# Phonon emission by a lateral dipole in a silicon quantum dot

An electron in the upper of two bound levels of a silicon quantum dot can decay by emitting an acoustic phonon, because the strain of the phonon shifts the conduction-band edge. We derive the rate $\Gamma$ of this decay at zero temperature and long phonon wavelength. In this limit the two electronic states enter through their energy separation and their transition dipole. The rate refers to the population of the upper level, whose lifetime is $1/\Gamma$.

## Premises and conventions

The coordinate axes lie along the cubic axes of the crystal, with $z$ normal to the interface that confines the electron. "Lateral" and "in-plane" mean perpendicular to $z$. The electron position is $\mathbf r=(r_x,r_y,r_z)$, and the letter $x$ on its own is reserved for the length of the in-plane transition dipole.

1. **Electron.** One electron occupies the two conduction-band valleys on the $+z$ and $-z$ axes and is described in the envelope-function approximation. A state has components $F_\nu(\mathbf r)$, where $\nu$ labels valley and spin. The states $|e\rangle$ and $|g\rangle$ are localised, orthonormal eigenstates of the dot Hamiltonian without phonons, with $E_e-E_g=\hbar\omega>0$. That Hamiltonian may contain static valley coupling and spin–orbit coupling.

2. **Lattice.** The phonons are those of an unbounded, homogeneous, isotropic elastic continuum of mass density $\rho$. There is one longitudinal branch with speed $v_L$, and there are two transverse branches with speed $v_T$. A mode of wave vector $\mathbf q$ in branch $s$ has frequency $\omega_{\mathbf qs}=v_sq$. Modes are counted in a periodic box whose volume $V$ is taken to infinity.

3. **Coupling.** Strain shifts the edge of each valley by an amount that is local, linear in the strain and consistent with cubic symmetry and time reversal. The coupling is diagonal in $\nu$ and independent of spin.

4. **Weak coupling at zero temperature.** The lattice starts in the phonon vacuum. The decay is a one-phonon process described by Fermi's golden rule, with $\Gamma\ll\omega$.

5. **Long wavelength.** The electronic matrix element of the phonon wave is replaced by its term of first order in $q$. A sufficient condition for this replacement is derived below.

6. **Lateral dipole.** The transition dipole $\mathbf d=\langle g|\mathbf r|e\rangle$ is nonzero and has $d_z=0$. Its components may be complex, and its length is defined by $x^2=|d_x|^2+|d_y|^2$.

## Shift of the band edge

A displacement field $\mathbf u(\mathbf r)$ produces the strain

$$
\varepsilon_{ij}=\frac12\left(\frac{\partial u_i}{\partial r_j}+\frac{\partial u_j}{\partial r_i}\right), \tag{1}
$$

whose diagonal components are positive for extension. By premise 3, the shift of the $+z$ valley is a linear combination of the six independent components of this tensor.

A quarter turn about $z$ belongs to the cubic point group and leaves that valley in place, so it must leave the shift unchanged. The quarter turn interchanges $\varepsilon_{xx}$ and $\varepsilon_{yy}$ and reverses $\varepsilon_{xy}$. Applied twice, it reverses $\varepsilon_{xz}$ and $\varepsilon_{yz}$. The three off-diagonal components therefore have zero coefficients, while $\varepsilon_{xx}$ and $\varepsilon_{yy}$ have equal ones. Two constants remain, and we define them by

$$
H_{ep}=\Xi_d\,(\varepsilon_{xx}+\varepsilon_{yy}+\varepsilon_{zz})+\Xi_u\,\varepsilon_{zz}. \tag{2}
$$

Here $\Xi_d$ is the dilation potential and $\Xi_u$ the uniaxial potential. Both are real energies, and a positive value of $H_{ep}$ raises the band edge.

Time reversal exchanges the $+z$ and $-z$ valleys and leaves the strain unchanged, so the two valleys have the same shift. Equation (2), evaluated at the position of the electron, thus multiplies every component $F_\nu$ by the same function.

## Coupling to the phonon modes

Each mode has a real unit polarisation vector $\mathbf e_{\mathbf qs}$ and operators obeying $[a_{\mathbf qs},a^\dagger_{\mathbf q's'}]=\delta_{\mathbf{qq}'}\delta_{ss'}$. The displacement operator is

$$
\mathbf u(\mathbf r)=\sum_{\mathbf qs}A_{\mathbf qs}\,\mathbf e_{\mathbf qs}\left(a_{\mathbf qs}e^{i\mathbf q\cdot\mathbf r}+a^\dagger_{\mathbf qs}e^{-i\mathbf q\cdot\mathbf r}\right),
\qquad
A_{\mathbf qs}^2=\frac{\hbar}{2\rho V\omega_{\mathbf qs}}. \tag{3}
$$

To verify the amplitude $A_{\mathbf qs}$, form the momentum density $\rho\dot{\mathbf u}$ using $\dot a_{\mathbf qs}=-i\omega_{\mathbf qs}a_{\mathbf qs}$. Its commutator with the displacement is

$$
[u_i(\mathbf r),\rho\dot u_j(\mathbf r')]
=\sum_{\mathbf qs}2i\rho\,\omega_{\mathbf qs}A_{\mathbf qs}^2\,e_ie_j\cos[\mathbf q\cdot(\mathbf r-\mathbf r')]
=i\hbar\,\delta_{ij}\,\delta(\mathbf r-\mathbf r'),
$$

as canonical quantisation requires. Here $e_i$ are the components of $\mathbf e_{\mathbf qs}$. The last step uses the completeness of the three polarisations, $\sum_se_ie_j=\delta_{ij}$, and that of the plane waves in the box.

Differentiating Eq. (3) brings down $i\mathbf q$ in the annihilation term and $-i\mathbf q$ in the creation term. With $\hat{\mathbf q}=\mathbf q/q$, the strain becomes

$$
\varepsilon_{ij}=\sum_{\mathbf qs}iqA_{\mathbf qs}\,\frac{e_i\hat q_j+e_j\hat q_i}{2}\left(a_{\mathbf qs}e^{i\mathbf q\cdot\mathbf r}-a^\dagger_{\mathbf qs}e^{-i\mathbf q\cdot\mathbf r}\right).
$$

The tensor $(e_i\hat q_j+e_j\hat q_i)/2$ has trace $\mathbf e\cdot\hat{\mathbf q}$ and $zz$ component $e_z\hat q_z$. Substitution in Eq. (2) gives

$$
H_{ep}=\sum_{\mathbf qs}iqA_{\mathbf qs}D_s(\hat{\mathbf q})\left(a_{\mathbf qs}e^{i\mathbf q\cdot\mathbf r}-a^\dagger_{\mathbf qs}e^{-i\mathbf q\cdot\mathbf r}\right),
\qquad
D_s=\Xi_d\,\mathbf e\cdot\hat{\mathbf q}+\Xi_u\,e_z\hat q_z. \tag{4}
$$

Let $\theta$ be the polar angle of $\mathbf q$ measured from $z$, and $\varphi$ its azimuth. In an isotropic medium the longitudinal polarisation is parallel to $\mathbf q$, and any orthonormal pair perpendicular to $\mathbf q$ serves for the two degenerate transverse branches. We choose

$$
\begin{aligned}
\mathbf e_L&=\hat{\mathbf q}=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta),\\
\mathbf e_{T1}&=(\cos\theta\cos\varphi,\ \cos\theta\sin\varphi,\ -\sin\theta),\\
\mathbf e_{T2}&=(-\sin\varphi,\ \cos\varphi,\ 0).
\end{aligned}
$$

The effective deformation potentials of the three branches are then

$$
D_L=\Xi_d+\Xi_u\cos^2\theta,\qquad D_{T1}=-\Xi_u\sin\theta\cos\theta,\qquad D_{T2}=0. \tag{5}
$$

A transverse wave has $\mathbf e\cdot\hat{\mathbf q}=0$, so $\Xi_d$ drops out of its coupling. The branch $T2$ also has no displacement along $z$, and it does not couple at all.

The rate will contain the squares of these potentials. Since the transverse branches share one speed, their squares can be added at once. With $\mu=\cos\theta$ we define the weights

$$
W_L(\mu)=D_L^2=(\Xi_d+\Xi_u\mu^2)^2,
\qquad
W_T(\mu)=D_{T1}^2+D_{T2}^2=\Xi_u^2\,\mu^2(1-\mu^2). \tag{6}
$$

The weight $W_T$ is independent of the choice of transverse pair, because completeness fixes the sum of $e_z^2$ over any such pair at $1-\mu^2$.

## The golden-rule rate

The initial state is $|e\rangle$ with no phonons. A final state is $|g\rangle$ with one phonon in the mode $\mathbf qs$. The creation term of Eq. (4) connects them:

$$
\langle g;1_{\mathbf qs}|H_{ep}|e;0\rangle=-iqA_{\mathbf qs}D_s(\hat{\mathbf q})\,M(\mathbf q). \tag{7}
$$

Because the coupling acts equally on all components $F_\nu$, the electronic form factor $M$ is the Fourier transform of a single transition density:

$$
M(\mathbf q)=\int d^3r\;n_{ge}(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r},
\qquad
n_{ge}(\mathbf r)=\sum_\nu F_{g\nu}^*(\mathbf r)F_{e\nu}(\mathbf r). \tag{8}
$$

Different modes lead to orthogonal final states, so their probabilities add. By premise 4,

$$
\Gamma=\frac{2\pi}{\hbar}\sum_{\mathbf qs}\frac{\hbar q^2}{2\rho Vv_sq}\,D_s^2\,|M(\mathbf q)|^2\,\delta(\hbar\omega-\hbar v_sq).
$$

For large $V$ the sum over $\mathbf q$ becomes $V(2\pi)^{-3}\int q^2dq\,d\Omega$, with $d\Omega=d\mu\,d\varphi$, and the volume cancels. The constants combine as

$$
\frac{2\pi}{\hbar}\cdot\frac{1}{(2\pi)^3}\cdot\frac{\hbar}{2\rho v_s}=\frac{1}{8\pi^2\rho v_s}.
$$

Writing $\lambda=L,T$ for the two channels of Eq. (6), we have

$$
\Gamma=\sum_{\lambda}\frac{1}{8\pi^2\rho v_\lambda}\int d\Omega\;W_\lambda(\mu)\int_0^\infty dq\;q^3\,|M(\mathbf q)|^2\,\delta(\hbar\omega-\hbar v_\lambda q).
$$

Energy conservation selects one wave number in each channel:

$$
\delta(\hbar\omega-\hbar v_\lambda q)=\frac{\delta(q-q_\lambda)}{\hbar v_\lambda},
\qquad q_\lambda=\frac{\omega}{v_\lambda}.
$$

The radial integral therefore supplies the factor $q_\lambda^3/(\hbar v_\lambda)$ and sets $q=q_\lambda$ in the form factor. This leaves

$$
\Gamma=\sum_{\lambda}\frac{\omega^3}{8\pi^2\rho\hbar\,v_\lambda^5}\int d\Omega\;W_\lambda(\mu)\,|M(q_\lambda\hat{\mathbf q})|^2. \tag{9}
$$

Equation (9) rests on premises 1 to 4. It places no condition on the ratio of the phonon wavelength to the size of the dot.

## The long-wavelength limit

The two lowest moments of the transition density are

$$
\int d^3r\;n_{ge}=\langle g|e\rangle=0,
\qquad
\int d^3r\;\mathbf r\,n_{ge}=\mathbf d.
$$

The first relation says that a uniform shift of the band edge causes no transition. It also makes $\mathbf d$ independent of the origin of coordinates. Moving the origin multiplies $M$ by a phase and leaves $|M|^2$ unchanged, so we may put the origin inside the dot.

For real $t$, Taylor's theorem gives $|e^{-it}-1+it|\le t^2/2$. Applying this to Eq. (8) with $t=\mathbf q\cdot\mathbf r$ and $|t|\le qr$ yields

$$
M(\mathbf q)=-i\,\mathbf q\cdot\mathbf d+R(\mathbf q),
\qquad
|R|\le\tfrac12q^2a^2,
\qquad
a^2=\int d^3r\;r^2\,|n_{ge}|, \tag{10}
$$

where we take the states to be localised well enough for $a$ to be finite. It follows that $|M|^2$ differs from $|\mathbf q\cdot\mathbf d|^2$ by at most $q^3|\mathbf d|a^2+q^4a^4/4$. The angular integral of the dipole term is proportional to $q^2|\mathbf d|^2$, so the relative error of keeping that term alone goes to zero with $q_\lambda a^2/|\mathbf d|$. A sufficient condition for premise 5 is therefore $q_\lambda a^2\ll|\mathbf d|$ in both channels.

Inserting $|M|^2=q_\lambda^2|\hat{\mathbf q}\cdot\mathbf d|^2$ in Eq. (9) gives

$$
\Gamma=\sum_{\lambda}\frac{\omega^5}{8\pi^2\rho\hbar\,v_\lambda^7}\int_{-1}^{1}d\mu\;W_\lambda(\mu)\int_0^{2\pi}d\varphi\;|\hat{\mathbf q}\cdot\mathbf d|^2. \tag{11}
$$

## The angular integrals

The weights do not depend on the azimuth, so that integral can be done first. For a general dipole,

$$
\hat{\mathbf q}\cdot\mathbf d=\sin\theta\,(d_x\cos\varphi+d_y\sin\varphi)+d_z\cos\theta.
$$

In the squared modulus, the cross terms are proportional to $\sin\varphi\cos\varphi$, $\cos\varphi$ or $\sin\varphi$. Each integrates to zero over a full turn, whatever the phases of the components of $\mathbf d$. The functions $\cos^2\varphi$ and $\sin^2\varphi$ each integrate to $\pi$. Hence

$$
\int_0^{2\pi}d\varphi\;|\hat{\mathbf q}\cdot\mathbf d|^2=\pi(1-\mu^2)\,x^2+2\pi\mu^2\,|d_z|^2. \tag{12}
$$

Premise 6 removes the second term. The factor $\pi$ in the first cancels one power of $\pi$ in Eq. (11), and the rate takes the form

$$
\Gamma=\Gamma_L+\Gamma_T,
\qquad
\Gamma_\lambda=\frac{\omega^5x^2}{8\pi\rho\hbar}\,\frac{I_\lambda}{v_\lambda^7},
\qquad
I_\lambda=\int_{-1}^1d\mu\,(1-\mu^2)\,W_\lambda(\mu). \tag{13}
$$

Both polar integrals reduce to the moments

$$
K_n=\int_{-1}^1d\mu\;\mu^{2n}(1-\mu^2)=\frac{2}{2n+1}-\frac{2}{2n+3},
$$

of which we need $K_0=4/3$, $K_1=4/15$ and $K_2=4/35$. For the longitudinal channel, expanding the square in $W_L$ gives

$$
I_L=\Xi_d^2K_0+2\Xi_d\Xi_uK_1+\Xi_u^2K_2
=\frac43\,\Xi_d^2+\frac{8}{15}\,\Xi_d\Xi_u+\frac{4}{35}\,\Xi_u^2. \tag{14}
$$

For the transverse channel, $W_T=\Xi_u^2(\mu^2-\mu^4)$, and so

$$
I_T=\Xi_u^2\,(K_1-K_2)=\frac{16}{105}\,\Xi_u^2. \tag{15}
$$

## Result

Substituting Eqs. (14) and (15) in Eq. (13) gives the decay rate of a lateral dipole under premises 1 to 6:

$$
\boxed{\;\Gamma=\frac{\omega^5x^2}{8\pi\rho\hbar}\left[\frac{1}{v_L^7}\left(\frac43\,\Xi_d^2+\frac{8}{15}\,\Xi_d\Xi_u+\frac{4}{35}\,\Xi_u^2\right)+\frac{1}{v_T^7}\,\frac{16}{105}\,\Xi_u^2\right]\;} \tag{16}
$$

The powers of frequency and speed can be traced to four factors. The density of phonon modes contributes $\omega^2/v^3$, and the squared zero-point amplitude contributes $1/\omega$. The gradient that turns displacement into strain contributes $q^2=\omega^2/v^2$. The dipole form factor contributes another $q^2$. Their product is $\omega^5/v^7$. The direction of the dipole within the plane does not appear, because the weights of Eq. (6) are symmetric about $z$.

**Positivity and branching.** The cross term in Eq. (14) depends on the relative sign of the two potentials. Completing the square gives

$$
I_L=\frac43\left(\Xi_d+\frac{\Xi_u}{5}\right)^2+\frac{32}{525}\,\Xi_u^2. \tag{17}
$$

For $\Xi_u\ne0$, no value of $\Xi_d$ switches off longitudinal emission. At fixed $\Xi_u$ this emission is weakest when $\Xi_d=-\Xi_u/5$, where $I_T/I_L$ reaches its maximum of $5/2$. The ratio of the two channels is

$$
\frac{\Gamma_T}{\Gamma_L}=\frac{I_T}{I_L}\left(\frac{v_L}{v_T}\right)^7, \tag{18}
$$

independent of the transition frequency and of the dipole length.

**A vertical component.** If premise 6 is dropped, the second term of Eq. (12) adds a rate $\Gamma_z$ to Eq. (16), without interference. It follows from Eq. (13) on replacing $x^2$ by $|d_z|^2$ and the factor $1-\mu^2$ by $2\mu^2$:

$$
\Gamma_z=\frac{\omega^5|d_z|^2}{8\pi\rho\hbar}\left[\frac{1}{v_L^7}\left(\frac43\,\Xi_d^2+\frac85\,\Xi_d\Xi_u+\frac47\,\Xi_u^2\right)+\frac{1}{v_T^7}\,\frac{8}{35}\,\Xi_u^2\right]. \tag{19}
$$

For $\Xi_u=0$ the sum of Eqs. (16) and (19) is $\omega^5|\mathbf d|^2\Xi_d^2/(6\pi\rho\hbar v_L^7)$. This is independent of the direction of the dipole, as it must be when the coupling in Eq. (2) has no preferred axis.

## Dipoles of valley and spin transitions

Suppose that each state is a scalar envelope times a constant vector in the index $\nu$, and that the two vectors are orthogonal. Then $n_{ge}$ vanishes at every point, and Eq. (9) gives zero at any wavelength. A transition between two valley states, or between two spin states, therefore proceeds through this coupling by virtue of mixing between that index and the orbital motion.

A model pair of states shows how such mixing produces a dipole, and it allows the error of premise 5 to be calculated. Take the normalised orbitals

$$
\phi_0=\frac{1}{(\pi^{3/2}\ell^2b)^{1/2}}\exp\left(-\frac{r_x^2+r_y^2}{2\ell^2}-\frac{r_z^2}{2b^2}\right),
\qquad
\phi_1=\frac{\sqrt2\,r_x}{\ell}\,\phi_0,
$$

with lateral width $\ell$ and vertical width $b\le\ell$. Let $\chi_1$ and $\chi_2$ be orthonormal constant vectors in $\nu$, and set

$$
F_g=\phi_0\,\chi_1,
\qquad
F_e=\sqrt{1-\eta^2}\;\phi_0\,\chi_2+\eta\,\phi_1\,\chi_1,
\qquad 0<\eta<1. \tag{20}
$$

These states are orthonormal. They describe a valley transition if $\chi_1$ and $\chi_2$ are orthogonal valley combinations with the same spin. They describe a spin transition if the two vectors have opposite spins and the same valley combination.

In both cases $n_{ge}=\eta\sqrt2\,(r_x/\ell)\,\phi_0^2$. The mean of $r_x^2$ in the distribution $\phi_0^2$ is $\ell^2/2$, so the dipole is lateral and has length

$$
x=\frac{\eta\,\ell}{\sqrt2}. \tag{21}
$$

The rate of Eq. (16) is thus proportional to the admixed probability $\eta^2$.

The Fourier transform of $\phi_0^2$ is a Gaussian, and multiplication by $r_x$ acts on it as $i\,\partial/\partial q_x$. Equation (8) then gives

$$
M(\mathbf q)=-iq_xx\,\exp\left[-\frac{(q_x^2+q_y^2)\,\ell^2+q_z^2b^2}{4}\right]. \tag{22}
$$

The exponential does not depend on $\varphi$, so the azimuthal integral in Eq. (9) is again given by Eq. (12). The rate for these Gaussian states, without premise 5, is

$$
\Gamma_G=S_L\Gamma_L+S_T\Gamma_T,
\qquad
S_\lambda=\frac{1}{I_\lambda}\int_{-1}^1d\mu\,(1-\mu^2)\,W_\lambda(\mu)\,
e^{-q_\lambda^2[\ell^2(1-\mu^2)+b^2\mu^2]/2}. \tag{23}
$$

Each $S_\lambda$ is an average of the exponential with a non-negative weight. Since $b\le\ell$, it obeys

$$
e^{-q_\lambda^2\ell^2/2}\le S_\lambda\le1. \tag{24}
$$

For these states Eq. (16) is therefore an upper bound on the rate, and the fractional reduction in each channel is at most $q_\lambda^2\ell^2/2$.

## Numerical illustration: a valley transition in a SiMOS dot

Consider a model silicon metal–oxide–semiconductor (SiMOS) dot at $T=0$, with a valley splitting $\hbar\omega$ = 0.3 meV and an in-plane transition dipole $x$ = 2 nm. Following premise 2, the semiconductor and its oxide are treated as one elastic medium. We assume the round model parameters $\rho$ = 2300 kg/m³, $v_L$ = 9000 m/s, $v_T$ = 5500 m/s, $\Xi_d$ = 5 eV and $\Xi_u$ = 9 eV. The results below belong to this model.

The transition has angular frequency $\omega$ = 4.56 × 10¹¹ s⁻¹. Equations (13) to (15) give the following values.

| Quantity | Longitudinal | Transverse |
|---|---|---|
| Wave number $q_\lambda$ (nm⁻¹) | 0.0506 | 0.0829 |
| Wavelength $2\pi/q_\lambda$ (nm) | 124 | 75.8 |
| Angular integral $I_\lambda$ (eV²) | 66.6 | 12.3 |
| Rate $\Gamma_\lambda$ (s⁻¹) | 4.61 × 10⁶ | 2.69 × 10⁷ |

The transverse channel has the smaller angular integral, with $I_T/I_L$ = 0.185. The speed factor in Eq. (18), $(v_L/v_T)^7$ = 31.4, outweighs this, and transverse phonons carry 85 % of the decay.

The total rate from Eq. (16) is $\Gamma$ = 3.15 × 10⁷ s⁻¹, which corresponds to a lifetime $1/\Gamma$ = 31.8 ns. The ratio $\Gamma/\omega$ = 6.9 × 10⁻⁵ satisfies the weak-coupling condition of premise 4.

To evaluate the effect of premise 5, we represent the two valley states by Eq. (20), with assumed widths $\ell$ = 8 nm and $b$ = 2 nm. By Eq. (21) the given dipole requires $\eta$ = 0.354. The expansion parameter $q_\lambda^2\ell^2/2$ is 0.082 for longitudinal phonons and 0.22 for transverse phonons. Equation (23) gives $S_L$ = 0.945 and $S_T$ = 0.861, both within the bounds of Eq. (24). For these widths the finite size of the dot lowers the rate by 13 % and lengthens the lifetime from the dipole value of 31.8 ns to 36.4 ns.

The decay rate is plotted against the valley splitting, in the dipole limit and for the Gaussian states with their two channels, at fixed $x$ = 2 nm, $\ell$ = 8 nm and $b$ = 2 nm and with the same material parameters. At small splitting $\Gamma_G$ follows the $\omega^5$ law of Eq. (16), but it falls far below that law beyond $\hbar\omega$ = 0.64 meV, where $q_T^2\ell^2/2=1$. The form factor suppresses the transverse phonons first, because their wavelength is shorter, so longitudinal emission dominates at the largest splittings shown.

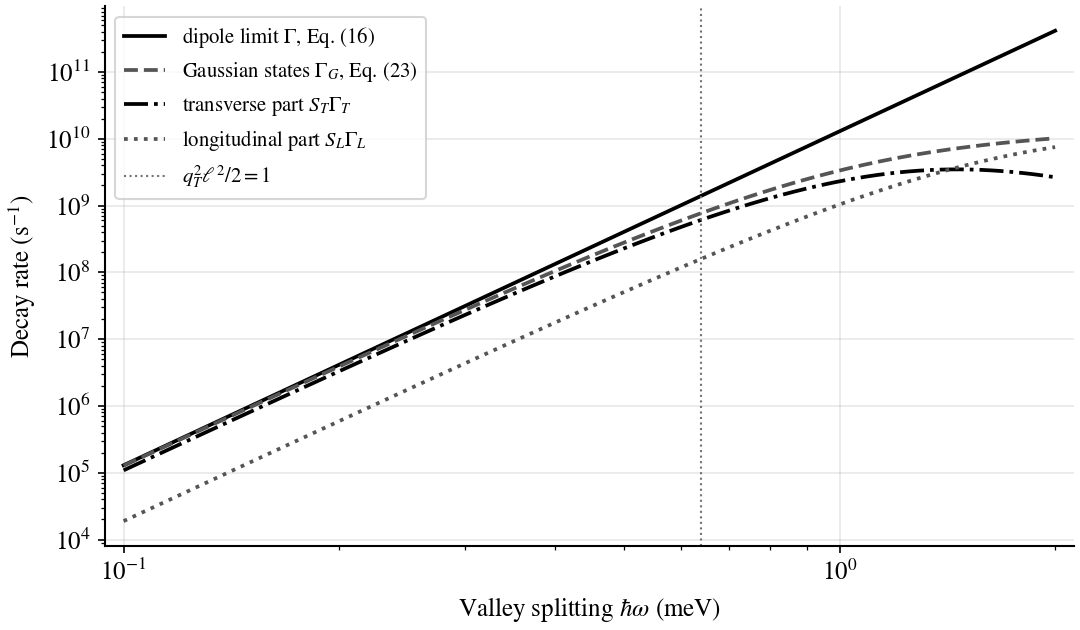

